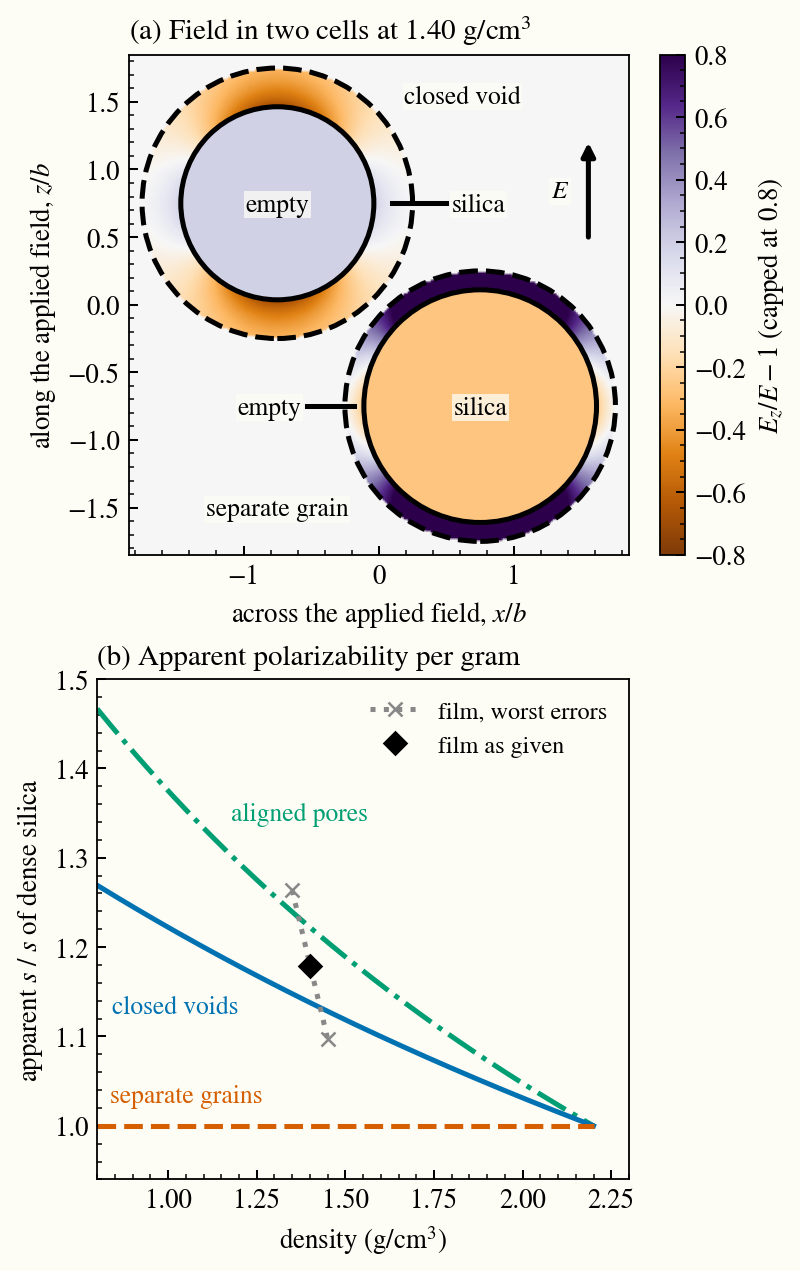

Between the copper wires of a chip lies an insulating layer, and its relative permittivity $k$ sets how much charge neighbouring wires must exchange at each switch. Lowering $k$ saves time and energy. Follow one such layer as it is made lighter.

It begins as dense silica, $k=4.0$, at the right-hand end of panel (b), where the three curves meet. Now open it with empty space until its density is 1.40 g/cm³. Silica then fills 0.636 of the volume, whichever way the space is arranged. The arrangement decides the field that the silica feels.

Panel (a) shows two arrangements, calculated with a continuum model of coated spheres. If the silica ends up as grains held apart, each grain has one uniform colour. Read it on the colour bar and add 1 to get the field inside as a fraction of the applied field. Multiply by $0.636\times(4.0-1)=1.91$, add 1 again, and you have the layer's permittivity: about 2.4.

If the silica instead surrounds closed voids, the field is weak only in the orange caps above and below each void. At the flanks, where solid runs on along the field, it stays at or slightly above its applied value. The average over the silica is 0.89, so $k=1+1.91\times0.89=2.70$. With the same silica at the same density, the capacitance between two plates is about one eighth higher.

Next the layer reaches the measuring bench, where its structure may be unknown. A common way to compare materials is the Clausius–Mossotti polarizability per gram,

$$s\propto\frac{k-1}{(k+2)\,\rho},$$

with $\rho$ the density. The formula assumes that every part of the solid feels the same kind of local field. For separate grains it returns silica's own value, the flat dashed line. For closed voids, read the blue curve at 1.40 g/cm³: its height above 1.0 is polarizability that no bond has gained.

This matters when someone asks whether a new film has different chemistry. The black diamond is an example film with $k=2.8$, in the range of dense organosilicates. It lies above the blue curve, which is the upper limit for any isotropic mixture of unchanged silica and empty space. Taken at face value, the film needs something more: pores aligned with the field, another composition, or a little freely turning water. About one percent of such water by mass could mimic the diamond's whole height above 1.0, with no help from voids.

Then follow the grey dotted line down from the diamond. It shows what assumed errors of 0.1 in $k$ and 0.05 g/cm³ in density can do together, and it passes through the blue curve well before its lower end. Within those errors, closed voids alone could account for the film. Before crediting the bonds, it pays to weigh the layer more precisely, dry it, and look at its pores.